# Smallest particle removable without breaking a patterned line

**Problem.** A sonic cleaning bath exerts a peak pressure $q$ on spherical particles lying on a wafer and on lines of height $H$ and width $w$ standing on the same wafer. Find the particle radii $a$ for which some pressure rolls the particle and leaves the lines intact. Evaluate the bound for silicon oxide lines with silicon nitride particles.

## Premises and conventions

1. **Particle.** The particle is a rigid sphere of radius $a$ on a flat floor. Its lowest point is held at a gap $z$ by a ring of small asperities. The ring has radius $a_c<a$, the same for all particles, and contributes no attraction of its own.
2. **Attraction.** The particle is attracted by the floor, treated as a half-space. Volume elements attract in pairs with energy $-\beta/r^6$ per pair of atoms, where $\beta>0$ is the effective coefficient in the liquid. With atomic densities $n_1$ and $n_2$, the Hamaker constant is $A=\pi^2 n_1 n_2\beta$. Weight and the attraction by the lines are left out.
3. **Load on the particle.** The liquid exerts a moment $Cq\pi a^3$ about the downstream point of the ring. The dimensionless coefficient $C$ does not depend on $a$. The ring does not slip, and a particle that starts to roll counts as removed.
4. **Line.** The line is a linearly elastic cantilever of rectangular section, clamped at the floor. The net pressure $q$ acts uniformly on one side face. The line breaks when the largest nominal bending stress reaches the strength $\sigma_f$.
5. **Time dependence.** Particle and line are in static balance with the peak pressure, so inertia is left out.

## Step 1: attraction between sphere and floor

An atom at height $h$ above the half-space has the energy

$$U(h)=-n_1\int_h^\infty dt\int_0^\infty \frac{2\pi r\,\beta}{(r^2+t^2)^3}\,dr=-n_1\int_h^\infty\frac{\pi\beta}{2t^4}\,dt=-\frac{\pi n_1\beta}{6h^3}.$$

Its derivative $dU/dh=\pi n_1\beta/(2h^4)$ is positive, so the force points toward the floor. Multiplication by $n_2$ gives the attraction per unit volume of the particle:

$$f(h)=\frac{\pi n_1n_2\beta}{2h^4}=\frac{A}{2\pi h^4}.$$

A horizontal slice of the sphere at distance $s$ above its lowest point has area $\pi s(2a-s)$ and height $h=z+s$. The total attraction is therefore

$$F=\frac{A}{2}\int_0^{2a}\frac{s(2a-s)}{(z+s)^4}\,ds.$$

Set $u=z+s$ and $b=z+2a$. The numerator becomes $(u-z)(b-u)=-u^2+(z+b)u-zb$, and

$$\int_z^b\frac{-u^2+(z+b)u-zb}{u^4}\,du=\left[\frac1u-\frac{z+b}{2u^2}+\frac{zb}{3u^3}\right]_z^b=\frac{(b-z)^3}{6z^2b^2}.$$

Since $b-z=2a$,

$$F=\frac{2Aa^3}{3z^2(2a+z)^2}=\frac{Aa}{6z^2}\left(1+\frac{z}{2a}\right)^{-2}.\tag{1}$$

For $z\ll a$ the bracket tends to one, which leaves

$$F\simeq\frac{Aa}{6z^2}.\tag{2}$$

Steps 2 to 4 use (2). Step 5 restores the bracket.

## Step 2: pressure that rolls the particle

At the onset of rolling the particle turns about the downstream point of the ring, and the other contact points carry no load. The reaction at the pivot has no moment about it. By symmetry about the vertical axis, the attraction acts through the centre of the sphere, so its lever arm is $a_c$. Rolling requires the driving moment to exceed the holding moment:

$$Cq\pi a^3>\frac{Aa\,a_c}{6z^2}.$$

Division by $C\pi a^3>0$ gives

$$q>q_r(a)=\frac{Aa_c}{6\pi Cz^2a^2}.\tag{3}$$

The threshold $q_r$ falls as $a^{-2}$, so a pressure that rolls one particle also rolls every larger one.

## Step 3: pressure that breaks the line

Take a unit length of line. Above level $y$ the pressure acts on a height $H-y$ and produces the bending moment

$$M(y)=\int_y^H q\,(y'-y)\,dy'=\frac{q(H-y)^2}{2}.$$

It is largest at the root $y=0$, where $M(0)=qH^2/2$.

In a linearly elastic beam the bending stress varies linearly across the width. With $x$ measured from the mid-plane and $\sigma_m$ the stress at the face, $\sigma(x)=2\sigma_m x/w$. Its moment balances $M(0)$:

$$\int_{-w/2}^{w/2}\frac{2\sigma_m x^2}{w}\,dx=\frac{\sigma_m w^2}{6}=\frac{qH^2}{2}.$$

Hence

$$\sigma_m=\frac{3qH^2}{w^2}.\tag{4}$$

The line survives if $\sigma_m<\sigma_f$, that is, if

$$q<q_b=\frac{\sigma_f w^2}{3H^2}.\tag{5}$$

## Step 4: the safe window

A suitable pressure must satisfy $q_r(a)<q<q_b$. Such a pressure exists if and only if $q_r(a)<q_b$:

$$\frac{Aa_c}{6\pi Cz^2a^2}<\frac{\sigma_f w^2}{3H^2}.$$

Multiplication by the positive quantity $3H^2a^2/(\sigma_f w^2)$ gives

$$a^2>\frac{H^2}{w^2}\,\frac{Aa_c}{2\pi Cz^2\sigma_f}.$$

Both sides are positive, so the square root preserves the inequality:

$$\boxed{a>a_{\min}=\frac{H}{w}\sqrt{\frac{Aa_c}{2\pi Cz^2\sigma_f}}}\tag{6}$$

The value $a_{\min}$ is a lower bound that is not itself reached. At $a=a_{\min}$ the two threshold pressures coincide and the open interval between them is empty. For a radius above $a_{\min}$, equations (3) and (5) give the width of the window relative to its upper end:

$$\frac{q_b-q_r(a)}{q_b}=1-\frac{a_{\min}^2}{a^2}.$$

At fixed $a_c$, $z$, $C$, $A$ and $\sigma_f$, the bound is proportional to the aspect ratio $H/w$. Doubling the line height at fixed width doubles the smallest removable radius.

## Step 5: effect of the finite gap

With the full attraction (1), the rolling condition becomes

$$q>\frac{2Aa_c}{3\pi Cz^2(2a+z)^2}=\frac{Aa_c}{6\pi Cz^2(a+z/2)^2}.$$

This is (3) with $a$ replaced by $a+z/2$. The algebra of Step 4 then gives, for $a_{\min}>z/2$,

$$a>a_{\min}-\frac z2.\tag{7}$$

Equation (2) thus raises the bound by half the gap, and condition (6) is sufficient under the full attraction too.

## Numerical illustration

The model lines have $w=$ 40 nm and $H=$ 200 nm. The assumed parameters of the model are:

| Quantity | Assumed value |
|---|---|
| Hamaker constant $A$, nitride and oxide across the liquid | 2 × 10⁻²⁰ J |
| Gap $z$ | 0.4 nm |
| Contact radius $a_c$ | 1 nm |
| Moment coefficient $C$ | 0.01 |
| Line strength $\sigma_f$ | 0.1 GPa |

By (5), the line breaks at

$q_b=$ 1.33 MPa.

By (6), the bound on the particle radius is

$a_{\min}=$ 22.3 nm,

which corresponds to a particle diameter of 44.6 nm. The full attraction lowers the radius bound to 22.1 nm, by (7). Both radii exceed $a_c$, as the contact geometry requires.

Which pressures roll a particle of given radius and spare the lines? The rolling threshold $q_r$ from (3) is plotted against $a$ together with the breaking pressure $q_b$, for lines of width 40 nm and height 200 nm and the assumed parameters in the table. The safe pressures lie above the falling curve and below the horizontal line, in a window that opens at $a_{\min}$ and widens toward larger radii.

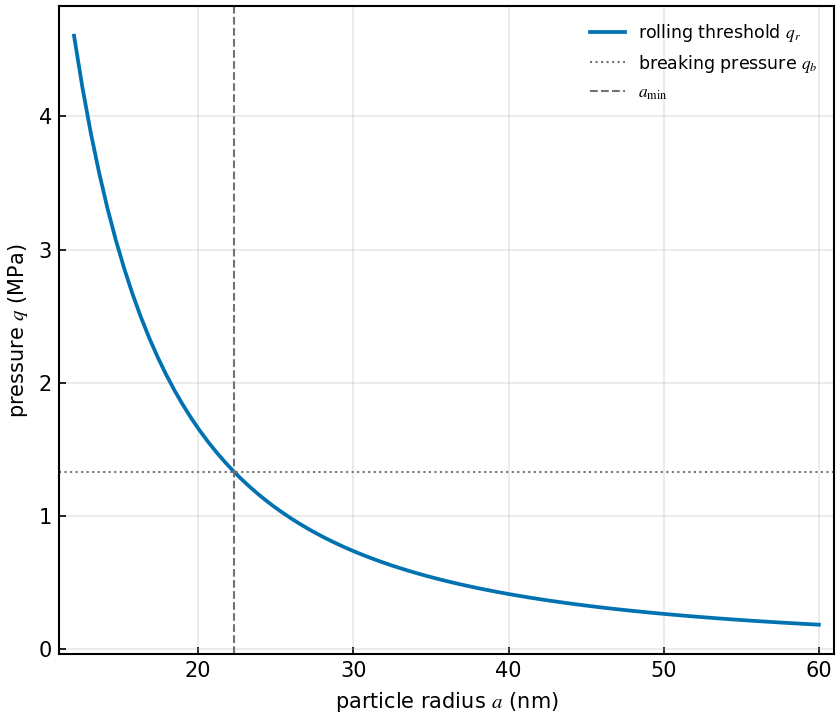

Two particle radii show the two sides of the bound:

| Radius $a$ (nm) | Rolling pressure $q_r$ (MPa) | Root stress at $q_r$ (GPa) | Safe window |
|---|---|---|---|
| 30 | 0.737 | 0.0553 | yes |
| 15 | 2.95 | 0.221 | no |

For the larger particle, any pressure between 0.737 MPa and 1.33 MPa rolls the particle and spares the line. For the smaller one, the root stress at the onset of rolling already exceeds the assumed strength. These numbers belong to the model with its assumed parameters.